\section*{Absorption coefficient from wafer transmittance}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Plane-parallel wafer, geometric thickness $d$, both faces polished, the same ambient of refractive index 1 on both sides, normal incidence.
\item Absorption coefficient $\alpha\ge 0$ defined with the natural logarithm: intensity falls as $e^{-\alpha z}$ along the path $z$. Write
\begin{equation}
x=e^{-\alpha d},\qquad 0<x\le 1 ,
\end{equation}
for the single-pass internal transmittance.
\item Absorption acts in the interior. At the faces the wafer has a real index $n>1$, so each face is lossless.
\item The transmittance $T$ is transmitted over incident intensity. Each reading averages over wavenumber or thickness such that the round-trip phase is uniformly distributed over $2\pi$, while $x$ and $R$ stay constant. This is the meaning of \emph{incoherent} below.
\end{itemize}

\subsection*{2. One face}

The Fresnel amplitudes at normal incidence are $t=2/(n+1)$ on entry, $t'=2n/(n+1)$ on exit and $r'=(n-1)/(n+1)$ for internal reflection. With the face reflectance $R=r'^2$,
\begin{equation}
tt'=\frac{4n}{(n+1)^2}=1-\frac{(n-1)^2}{(n+1)^2}=1-R,
\qquad 0<R<1 .
\end{equation}

\subsection*{3. Sum over internal reflections}

Intensity is the squared modulus of amplitude, so one pass multiplies the amplitude by $\sqrt{x}\,e^{i\varphi/2}$, where $\varphi$ is the round-trip phase. One round trip adds two passes and two internal reflections, hence the factor $r'^2x\,e^{i\varphi}=Rx\,e^{i\varphi}$. The transmitted amplitude, relative to the incident one, is
\begin{equation}
A(\varphi)=(1-R)\sqrt{x}\,e^{i\varphi/2}\sum_{j=0}^{\infty}(Rx)^j e^{ij\varphi}
=\frac{(1-R)\sqrt{x}\,e^{i\varphi/2}}{1-Rx\,e^{i\varphi}} .
\end{equation}
The series converges because $Rx<1$. The ambient is the same on both sides, so the transmittance at fixed phase is
\begin{equation}
|A(\varphi)|^2=\frac{(1-R)^2x}{1-2Rx\cos\varphi+R^2x^2}.
\end{equation}

Now average over $\varphi$. In the double series for $|A|^2$ the term with indices $j,k$ carries $e^{i(j-k)\varphi}$. Its mean over $2\pi$ is 1 for $j=k$ and 0 otherwise. Absolute convergence permits averaging term by term:
\begin{equation}
T=(1-R)^2x\sum_{j=0}^{\infty}(Rx)^{2j}
=\frac{(1-R)^2x}{1-R^2x^2}.
\label{eq:T}
\end{equation}
The cross terms have dropped out: the intensities of the successive emerging beams add.

\subsection*{4. Inversion}

Multiply \eqref{eq:T} by its denominator and collect powers of $x$:
\begin{equation}
TR^2x^2+(1-R)^2x-T=0 .
\end{equation}
For $T>0$ the product of the two roots is $-1/R^2<0$. Both roots are real and exactly one is positive. Since $x>0$, the plus sign applies:
\begin{equation}
x=\frac{-(1-R)^2+\sqrt{(1-R)^4+4T^2R^2}}{2TR^2}.
\label{eq:x}
\end{equation}
Therefore
\begin{equation}
\boxed{\;\alpha=-\frac1d\,\ln\!\left[
\frac{-(1-R)^2+\sqrt{(1-R)^4+4T^2R^2}}{2TR^2}\right]\;}
\label{eq:alpha}
\end{equation}

\textbf{Equivalent form.} Multiply numerator and denominator of \eqref{eq:x} by $(1-R)^2+\sqrt{(1-R)^4+4T^2R^2}$. The numerator becomes $4T^2R^2$, and
\begin{equation}
x=\frac{2T}{(1-R)^2+\sqrt{(1-R)^4+4T^2R^2}} .
\end{equation}
This form has no difference of nearly equal terms at small $R$. For $R\to0$ it gives $x\to T$, the law for a slab without reflection.

\textbf{Admissible readings.} Take the logarithm of \eqref{eq:T} and differentiate at fixed $R$:
\begin{equation}
\frac{d\ln T}{d\ln x}=1+\frac{2R^2x^2}{1-R^2x^2}
=\frac{1+R^2x^2}{1-R^2x^2}>0 .
\label{eq:slope}
\end{equation}
So $T$ rises with $x$, and its largest value is reached at $x=1$:
\begin{equation}
0<T\le\frac{(1-R)^2}{1-R^2}=\frac{1-R}{1+R}.
\end{equation}
A reading above this bound would give $\alpha<0$ and contradicts the premises.

\subsection*{5. From absorption to concentration}

Further premises, at the peak wavenumber of the band of a dissolved species (oxygen or carbon):
\begin{itemize}
\item Absorption coefficients add: $\alpha_s=\alpha_L+\alpha_b$ in the sample, with background $\alpha_L$ and band contribution $\alpha_b$.
\item A reference wafer free of the dissolved species has the same $R$ and the same background, $\alpha_r=\alpha_L$. The background contains the lattice absorption and any other absorption common to both wafers.
\item The band contribution is proportional to the concentration $N$ of the dissolved species: $N=F\alpha_b$. The calibration factor $F$ belongs to the species, the band and the measuring conditions, and has the dimension of an inverse area.
\end{itemize}

Apply \eqref{eq:alpha} to each wafer with its own thickness and subtract:
\begin{equation}
N=F(\alpha_s-\alpha_r)
=F\left(\frac{\ln x_r}{d_r}-\frac{\ln x_s}{d_s}\right).
\label{eq:N}
\end{equation}
The subtraction is made between absorption coefficients, after inversion, because $T$ is not linear in $\alpha$.

\textbf{Error of the single-pass formula.} Keeping the term $j=0$ alone in the sum for $T$ gives the estimate $\tilde\alpha=-(1/d)\ln[T/(1-R)^2]$. Insert \eqref{eq:T}:
\begin{equation}
\tilde\alpha=\alpha+\frac1d\ln(1-R^2x^2)<\alpha .
\end{equation}
Each coefficient comes out too low. The resulting error of the concentration is
\begin{equation}
\tilde N-N=F\left[\frac{\ln(1-R^2x_s^2)}{d_s}-\frac{\ln(1-R^2x_r^2)}{d_r}\right].
\label{eq:bias}
\end{equation}
For equal thicknesses and $N>0$ one has $x_s<x_r$, so the bracket is positive and the single-pass concentration is too high.

\textbf{Reading noise.} At fixed $d$, $d\alpha=-(1/d)\,d\ln x$. With \eqref{eq:slope}, a small standard deviation $\sigma_T$ of the reading gives, to first order,
\begin{equation}
\sigma_\alpha=\frac{\sigma_T}{Td}\,\frac{1-R^2x^2}{1+R^2x^2}.
\end{equation}
For independent readings of the two wafers, and with $R$, $F$ and both thicknesses held fixed, the variances add:
\begin{equation}
\sigma_N=F\sqrt{\sigma_{\alpha,s}^2+\sigma_{\alpha,r}^2}.
\end{equation}

\subsection*{6. Illustration: low-oxygen magnetic-field Czochralski wafer}

A model wafer represents a magnetic-field Czochralski crystal with low oxygen. Its oxygen band is read at the peak, 1107~cm$^{-1}$. The reference is a model wafer without dissolved oxygen. Assumed parameters are the face reflectance $R=$~0.30 and the calibration factor $F=$~3 × 10¹⁷~cm$^{-2}$. The thicknesses and transmittances below are the given data of the exercise; $x$ follows from \eqref{eq:x} and $\alpha$ from \eqref{eq:alpha}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Wafer & $d$ (mm) & $T$ & $x$ & $\alpha$ (cm$^{-1}$)\\
\hline
Sample & 2.0 & 0.374 & 0.7270 & 1.594\\
Reference & 2.1 & 0.443 & 0.8459 & 0.7971\\
\hline
\end{tabular}
\end{center}

Both readings lie below the bound $(1-R)/(1+R)=$~0.538, as required.

The band contribution is $\alpha_b=\alpha_s-\alpha_r=$~0.797~cm$^{-1}$. Equation \eqref{eq:N} then gives the dissolved oxygen concentration of the model wafer,
\begin{center}
$N=$~2.39 × 10¹⁷~cm$^{-3}$.
\end{center}

The single-pass formula would give 2.61 × 10¹⁷~cm$^{-3}$, too high by 9.2\%, in agreement with \eqref{eq:bias}.

The plot below shows the absorption coefficient inferred from a reading $T$ by \eqref{eq:alpha} and by the single-pass formula, for $R=$~0.30 and $d=$~2.0~mm. The single-pass curve lies lower throughout, and the gap widens as $T$ rises. Above $T=(1-R)^2=$~0.49 it even gives a negative coefficient, although such readings are admissible up to 0.538.

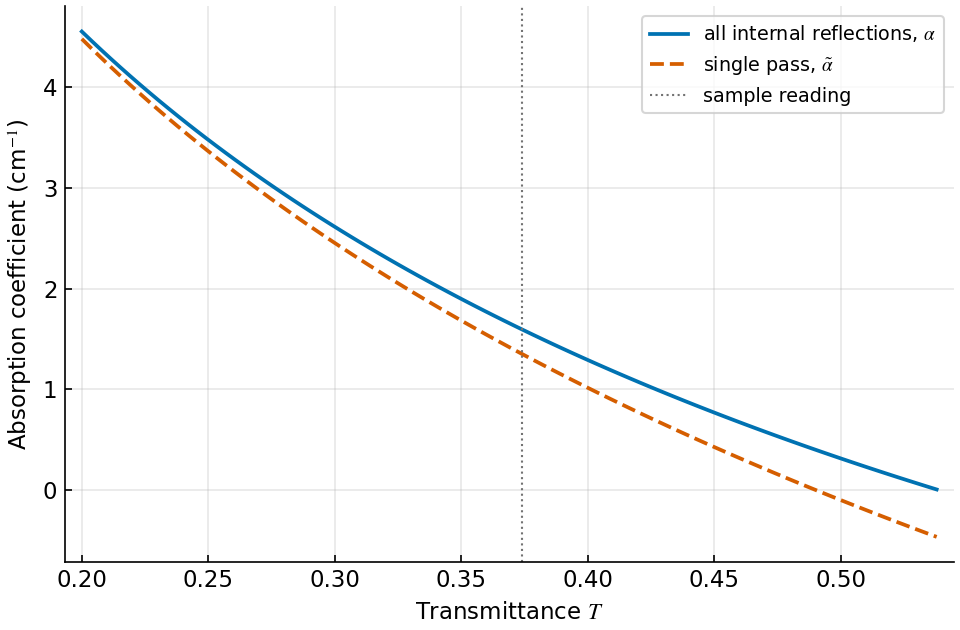

For an assumed standard deviation $\sigma_T=$~0.001 of each reading, the noise contribution is $\sigma_N=$~4.6 × 10¹⁵~cm$^{-3}$, or 1.9\% of $N$.